# Appendix A. Optimum drift layer for a conductivity sublinear in the doping

## Premises and notation

A uniformly doped n-type layer occupies $0<x<W$, between a blocking junction at $x=0$ and a heavily doped substrate at $x=W$. Its donor density is $N$, its static permittivity is $\varepsilon$, and $q$ is the elementary charge. In the blocking state $E(x)$ denotes the magnitude of the electric field and $V$ the potential drop across the layer, built-in potential included. The following premises are used.

1. The field is one-dimensional and obeys the depletion approximation. No potential drops in the junction-side electrode or in the substrate.
2. Every donor in a depleted region is ionised. The space-charge density there is $qN$, whatever fraction of the donors is ionised in the on state.
3. The field may not exceed a critical value $E_c$ that is independent of $N$ and $W$. This is the fixed-field criterion.
4. In the on state the whole layer is neutral and conducts ohmically by its majority carriers, without injection. Its specific resistance, the product of resistance and area, is $R=W/\sigma$, where $\sigma$ is the conductivity.
5. The conductivity follows a power law with a coefficient $A$ independent of $N$ and $W$:

$$\sigma=AN^{s},\qquad 0<s\le 1. \tag{A1}$$

The optimum layer is the pair $(N,W)$ that blocks a prescribed $V$ with the smallest $R$. Problems 1 and 2 use premises 1 to 4, and Problems 3 and 4 add premise 5. Problems 5 and 6 replace the power law by the statistics of donor ionisation, and Problem 7 applies the results to a model of lightly doped silicon.

## Problem 1. Layers that block a given voltage

Find the largest doping with which $V$ can be blocked. Show that, at any admissible doping, the layer of least resistance is fully depleted and has the field $E_c$ at the junction.

**Solution.** In the depleted region Gauss's law gives $dE/dx=-qN/\varepsilon$, and in an undepleted remainder the field vanishes. With the junction field $E_0\le E_c$,

$$E(x)=\max\left(E_0-\frac{qNx}{\varepsilon},\,0\right),\qquad V=\int_0^W E(x)\,dx .$$

The integral cannot exceed the area of the complete triangle of height $E_0$ and base $\varepsilon E_0/(qN)$. Hence $V\le\varepsilon E_0^2/(2qN)\le\varepsilon E_c^2/(2qN)$, and the doping is bounded by

$$N\le N_0=\frac{\varepsilon E_c^2}{2qV}. \tag{A2}$$

At a fixed $N\le N_0$ the conductivity is fixed, so the least resistance belongs to the thinnest layer that holds $V$. The integral grows with $E_0$ at every $W$, so the thinnest layer has $E_0=E_c$. It ends where the accumulated integral reaches $V$. By (A2) this happens at or before the point where the field falls to zero. The layer is therefore fully depleted, and

$$V=E_cW-\frac{qNW^2}{2\varepsilon}. \tag{A3}$$

At $N=N_0$ the field reaches zero at the substrate, and the thickness is $W_0=2(V/E_c)$. This layer is called the triangular layer below. For $N<N_0$ the field profile is a trapezoid, and the field at the substrate is positive.

## Problem 2. One parameter for the whole family

Define the far-side field ratio $r=E(W)/E_c$, with $0\le r<1$. Express the thickness and the doping of the layers of Problem 1 through $r$, and decide whether the triangular layer can be the optimum.

**Solution.** The area of the trapezoid is $V=\tfrac12(1+r)E_cW$. The fall of the field across the layer is $(1-r)E_c=qNW/\varepsilon$. The first relation gives $W$, and the second then gives $N$:

$$W=\frac{W_0}{1+r}=\frac{2}{1+r}\,\frac{V}{E_c},\qquad N=N_0\,(1-r^2). \tag{A4}$$

As $r$ runs from 0 towards 1, the thickness falls from $2(V/E_c)$ towards $V/E_c$, and the doping falls from $N_0$ towards zero. Equation (A4) contains no transport property, because by premise 2 the blocking state depends on the donor density and not on the on-state carrier density.

Near $r=0$ the thickness decreases in first order in $r$, whereas the doping decreases in second order. For a positive conductivity that is a differentiable function of $N$, the resistance $W/\sigma$ thus decreases in first order as $r$ leaves zero. The triangular layer is not the optimum.

## Problem 3. The optimum for a power law

With the conductivity (A1), find the far-side field, the thickness and the doping of the optimum layer. Show that the minimum is unique.

**Solution.** Inserting (A4) into $R=W/(AN^s)$ gives

$$R(r)=\frac{R_0}{(1+r)^{1+s}(1-r)^{s}},\qquad R_0=\frac{W_0}{AN_0^{s}}, \tag{A5}$$

where $R_0$ is the specific resistance of the triangular layer. The logarithmic derivative is

$$\frac{d\ln R}{dr}=-\frac{1+s}{1+r}+\frac{s}{1-r}=\frac{(1+2s)\,r-1}{1-r^2}. \tag{A6}$$

The denominator is positive on $0\le r<1$. The numerator increases linearly from $-1$ at $r=0$ towards $2s>0$ at $r=1$, so it changes sign once, from negative to positive. Its zero, $r_*=1/(1+2s)$, is therefore the unique global minimum. With (A4), the optimum layer is

$$\boxed{\;E(W_*)=\frac{E_c}{1+2s},\qquad W_*=\frac{1+2s}{1+s}\,\frac{V}{E_c},\qquad N_*=\frac{2s(1+s)}{(1+2s)^2}\,\frac{\varepsilon E_c^2}{qV}\;} \tag{A7}$$

The thickness can be checked without introducing $r$. Equation (A3) gives $N=2\varepsilon(E_cW-V)/(qW^2)$, so that $R\propto W^{1+2s}(E_cW-V)^{-s}$. This is stationary when

$$\frac{1+2s}{W}=\frac{sE_c}{E_cW-V},$$

and the solution is the $W_*$ of (A7).

The resistance ratio $R/R_0$ of (A5) is plotted against the far-side field ratio $r$ for $s=1$, $1/2$ and $1/4$, at fixed $V$ and $E_c$, with each curve referred to the triangular layer of its own exponent. All three curves fall from 1 at $r=0$ with the same slope and pass through a single broad minimum, at $r_*=1/3$, $1/2$ and $2/3$ respectively. The smaller the exponent, the deeper the minimum.

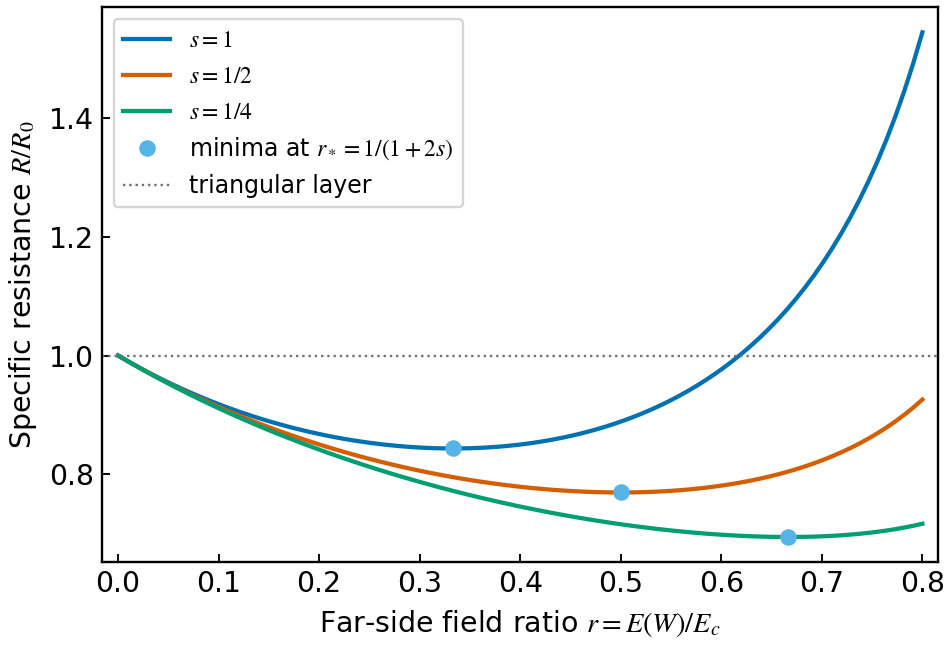

The coefficient $A$ does not appear in (A7): multiplying the conductivity by a constant changes the resistance and leaves the optimum layer in place. The exponent does move it. A smaller $s$ raises $r_*$ and, by (A4), makes the layer thinner and more lightly doped. Over the range $0<s\le1$,

$$\frac13\le r_*<1,\qquad \frac{V}{E_c}<W_*\le\frac32\,\frac{V}{E_c}.$$

## Problem 4. The minimum resistance

Find the minimum specific resistance and compare it with that of the triangular layer. Then find the cost of designing for $s=1$ when the true exponent is $1/2$, and the cost of the reverse error.

**Solution.** Substituting (A7) into $R=W/(AN^s)$ gives

$$R_*=\frac{(1+2s)^{1+2s}}{(1+s)^{1+s}(2s)^{s}}\left(\frac{q}{\varepsilon}\right)^{s}\frac{V^{1+s}}{A\,E_c^{1+2s}}. \tag{A8}$$

The minimum resistance thus scales as $V^{1+s}$ with the voltage and as $E_c^{-(1+2s)}$ with the critical field. Its ratio to the resistance of the triangular layer follows from (A5) at $r=r_*$:

$$G(s)=\frac{R_*}{R_0}=\frac{(1+2s)^{1+2s}}{2^{1+2s}(1+s)^{1+s}s^{s}}. \tag{A9}$$

Differentiation gives

$$\frac{d\ln G}{ds}=\ln\frac{(1+2s)^2}{4s(1+s)}=-\ln(1-r_*^2)>0 .$$

Hence $G(s)\le G(1)=27/32$, and the relative saving over the triangular layer grows as the exponent decreases. Three cases of (A7) and (A9) are listed here.

| $s$ | $E(W_*)/E_c$ | $W_*E_c/V$ | $N_*/N_0$ | $R_*/R_0$ |
|---|---|---|---|---|
| 1/4 | 2/3 | 6/5 | 5/9 | 0.695 |
| 1/2 | 1/2 | 4/3 | 3/4 | 0.770 |
| 1 | 1/3 | 3/2 | 8/9 | 0.844 |

A layer designed with the wrong exponent still belongs to the family (A4), so it still blocks $V$. Its excess resistance follows from (A5), evaluated with the true exponent. If the true exponent is $1/2$ and the layer is built with $r=1/3$,

$$\frac{R(1/3)}{R(1/2)}=\left(\frac98\right)^{3/2}\left(\frac34\right)^{1/2},$$

an excess of 3.3 %. If the true exponent is 1 and the layer is built with $r=1/2$,

$$\frac{R(1/2)}{R(1/3)}=\left(\frac89\right)^{2}\frac43,$$

an excess of 5.3 %.

## Problem 5. The exponent set by donor ionisation

Let the donors have one level at a depth $\Delta$ below the conduction band edge, with degeneracy factor $g$. Take the electrons to be nondegenerate and in equilibrium at temperature $T$, with effective density of states $N_C$, and omit holes from the neutrality condition. Take $\Delta$ and the electron mobility $\mu$ to be independent of the doping, so that $\sigma=q\mu n$ varies with $N$ through the electron density $n$.

(a) For an uncompensated layer, find the local exponent $s=d\ln\sigma/d\ln N$, its two limits, and the minimum resistance in each limit.

(b) Find the local exponent when a fixed density $N_A$ of ionised acceptors is present.

**Solution.** (a) Let $\eta$ be the Fermi energy measured from the conduction band edge in units of $k_BT$, so that $n=N_Ce^{\eta}$. The ionised fraction of the donors is

$$f=\frac{1}{1+g\,e^{\eta+\Delta/k_BT}}=\frac{1}{1+n/K},\qquad K=\frac{N_C}{g}\,e^{-\Delta/k_BT}. \tag{A10}$$

Neutrality requires $n=fN$, which gives

$$N=n+\frac{n^2}{K},\qquad n=\frac{2N}{1+\sqrt{1+4(N/K)}},\qquad \frac{f^2}{1-f}=\frac{K}{N}. \tag{A11}$$

The left side of the last relation increases from zero to infinity on $0<f<1$. The ionised fraction therefore falls monotonically from 1 to 0 as $N/K$ grows. Differentiating the first relation gives $dN/dn=1+2n/K$. With $n/K=(1-f)/f$ from (A10),

$$s=\frac{N}{n}\,\frac{dn}{dN}=\frac{1+n/K}{1+2n/K}=\frac{1}{2-f}. \tag{A12}$$

The local exponent lies between $1/2$ and 1 and decreases with increasing doping.

For $N/K\to0$ the donors are fully ionised and $n\to N$. The conductivity takes the form (A1) with $s=1$ and $A=q\mu$, and (A8) becomes

$$R_*=\frac{27}{8}\,\frac{V^2}{\varepsilon\mu E_c^3}\qquad(s=1). \tag{A13}$$

For $N/K\to\infty$ the freeze-out is strong and $f\to0$. By (A11), $n=\sqrt{KN(1-f)}$, so $n/\sqrt{KN}\to1$. The conductivity takes the form (A1) with $s=1/2$ and $A=q\mu\sqrt K$. The optimum then has $W_*=\tfrac43(V/E_c)$ and the far-side field $E_c/2$, and (A8) becomes

$$R_*=\frac{8\sqrt6}{9}\,\frac{V^{3/2}}{\mu E_c^2\sqrt{q\varepsilon K}}\qquad(s=1/2). \tag{A14}$$

In this limit the donor depth and the temperature enter the resistance through $K$ and $\mu$, while $W_*$ and $N_*$ are independent of both $K$ and $\mu$.

(b) With a donor density $N_D$, the depleted space charge is $q(N_D-N_A)$, so $N$ now stands for the net doping $N_D-N_A$. Neutrality reads $n+N_A=N_D/(1+n/K)$, or

$$N=n+\frac{n(n+N_A)}{K}.$$

Differentiating at fixed $N_A$ gives

$$s=\frac{K+N_A+n}{K+N_A+2n}. \tag{A15}$$

The exponent approaches $1/2$ when $n\gg K+N_A$, and it approaches 1 when $n\ll K+N_A$. A small ionised fraction is therefore not sufficient for $s=1/2$: the electrons must also far outnumber the compensating acceptors.

## Problem 6. The optimum at partial ionisation

For the uncompensated layer of Problem 5(a), find the optimum at an arbitrary value of $K/N_0$, where the conductivity is not a pure power of $N$.

**Solution.** Along the family (A4), $d\ln W/dr=-1/(1+r)$ and $d\ln N/dr=-2r/(1-r^2)$. The chain rule applied to $R=W/\sigma(N)$ gives

$$\frac{d\ln R}{dr}=-\frac{1}{1+r}+\frac{2r\,s(N)}{1-r^2}=\frac{[1+2s(N)]\,r-1}{1-r^2}.$$

This is (A6) with the local exponent in place of the constant one. As $r$ increases, $N$ decreases, so $f$ and $s$ increase by (A11) and (A12). The numerator therefore increases monotonically from $-1$ at $r=0$ towards 2 at $r=1$, and the minimum is again unique. Equations (A7) hold with $s$ evaluated at the optimum doping itself.

Let $f$ now denote the ionised fraction of the optimum layer, and mark that layer by the subscript "opt". Inserting $s=1/(2-f)$ into (A7) gives

$$r_{\rm opt}=\frac{2-f}{4-f},\qquad W_{\rm opt}=\frac{4-f}{3-f}\,\frac{V}{E_c},\qquad N_{\rm opt}=\frac{4(3-f)}{(4-f)^2}\,N_0 . \tag{A16}$$

The last relation of (A11), taken at $N=N_{\rm opt}$, fixes $f$:

$$\frac{K}{N_0}=\frac{4f^2(3-f)}{(1-f)(4-f)^2}. \tag{A17}$$

Each root of (A17) in $0<f<1$ gives a stationary point of $R$, so there is one such root for each $K/N_0$. Equations (A16) and (A17) solve the problem in parametric form. The table evaluates them at four chosen values of $f$.

| $f$ | $K/N_0$ | $s$ | $r_{\rm opt}$ | $W_{\rm opt}E_c/V$ | $N_{\rm opt}/N_0$ |
|---|---|---|---|---|---|
| 0.01 | 7.59 × 10⁻⁵ | 0.503 | 0.499 | 1.334 | 0.751 |
| 0.1 | 0.00847 | 0.526 | 0.487 | 1.345 | 0.763 |
| 0.5 | 0.408 | 0.667 | 0.429 | 1.400 | 0.816 |
| 0.9 | 7.08 | 0.909 | 0.355 | 1.476 | 0.874 |

From strong freeze-out to full ionisation, the optimum thickness rises from $\tfrac43(V/E_c)$ to $\tfrac32(V/E_c)$, and the far-side field falls from $E_c/2$ to $E_c/3$.

## Problem 7. Silicon at low doping

An uncompensated n-type silicon layer is to block $V$ = 600 V at $T$ = 300 K. Use the compiled values 11.7 for the relative static permittivity (Ioffe Institute) and $E_g$ = 1.12 eV for the band gap (Wing 2021). The remaining parameters are assumed, so the results are those of a model of silicon:

- critical field $E_c$ = 2.5 × 10⁵ V/cm and electron mobility $\mu$ = 1400 cm²/(V s);
- donor depth $\Delta$ = 50 meV and degeneracy factor $g$ = 2;
- effective densities of states $N_C$ = 3 × 10¹⁹ cm⁻³ and $N_V$ = 10¹⁹ cm⁻³ for the conduction and valence bands.

(a) Show that the admissible dopings lie in the regime $s=1$.

(b) Find the optimum layer for $s=1$ and compare it with the triangular layer.

(c) Determine the corrections from incomplete ionisation, and check the statistical premises of Problem 5.

**Solution.** (a) Equation (A2) gives $N_0$ = 3.37 × 10¹⁴ cm⁻³, and (A10) gives $K$ = 2.17 × 10¹⁸ cm⁻³. From (A10), $1-f=fn/K<N/K$, and from (A12), $1-s=(1-f)/(2-f)<1-f$. For every admissible doping, both $f$ and $s$ therefore differ from 1 by less than $N_0/K$ = 1.6 × 10⁻⁴.

(b) With $s=1$, (A7) becomes

$$E(W_*)=\frac{E_c}{3},\qquad W_*=\frac32\,\frac{V}{E_c},\qquad N_*=\frac{4\varepsilon E_c^2}{9qV},$$

and the resistance is given by (A13). The triangular layer has $R_0=W_0/(q\mu N_0)=4(V/E_c)^2/(\varepsilon\mu E_c)$. The model yields the following values.

| Quantity | Triangular layer | Optimum layer |
|---|---|---|
| Thickness (µm) | 48 | 36 |
| Doping (cm⁻³) | 3.37 × 10¹⁴ | 2.99 × 10¹⁴ |
| Far-side field (V/cm) | 0 | 8.33 × 10⁴ |
| Specific resistance (Ω cm²) | 0.0635 | 0.0536 |

The optimum layer has $3/4$ of the thickness and $8/9$ of the conductivity of the triangular layer. Its resistance is lower by the factor $27/32$, a saving of 15.6 %.

(c) Since $n<N$, incomplete ionisation raises the resistance of every layer, so the minimum $R_{\rm opt}$ of Problem 6 exceeds $R_*$. It cannot exceed the resistance of the particular layer $(N_*,W_*)$, which is $R_*/f(N_*)=R_*(1+n/K)$ with $n<N_*$. Hence

$$R_*<R_{\rm opt}<R_*\left(1+\frac{N_*}{K}\right),$$

where $N_*/K$ = 1.4 × 10⁻⁴. The root of (A17) has $1-f$ = 1.4 × 10⁻⁴. By (A16) the relative reduction of the thickness is

$$1-\frac{W_{\rm opt}}{W_*}=\frac{1-f}{3(3-f)},$$

which equals 2.3 × 10⁻⁵.

At this optimum $n/N_C$ = 1.0 × 10⁻⁵, so the electrons are nondegenerate. The law of mass action for nondegenerate carriers, $np=N_CN_Ve^{-E_g/k_BT}$, gives a hole-to-electron ratio $p/n$ = 5.1 × 10⁻¹⁰, consistent with the omission of holes from the neutrality condition.

Within these corrections, the silicon model blocks 600 V with least resistance in a layer 36 µm thick and doped to 2.99 × 10¹⁴ cm⁻³. The field falls from $E_c$ at the junction to $E_c/3$ at the substrate, and the specific resistance is 0.0536 Ω cm².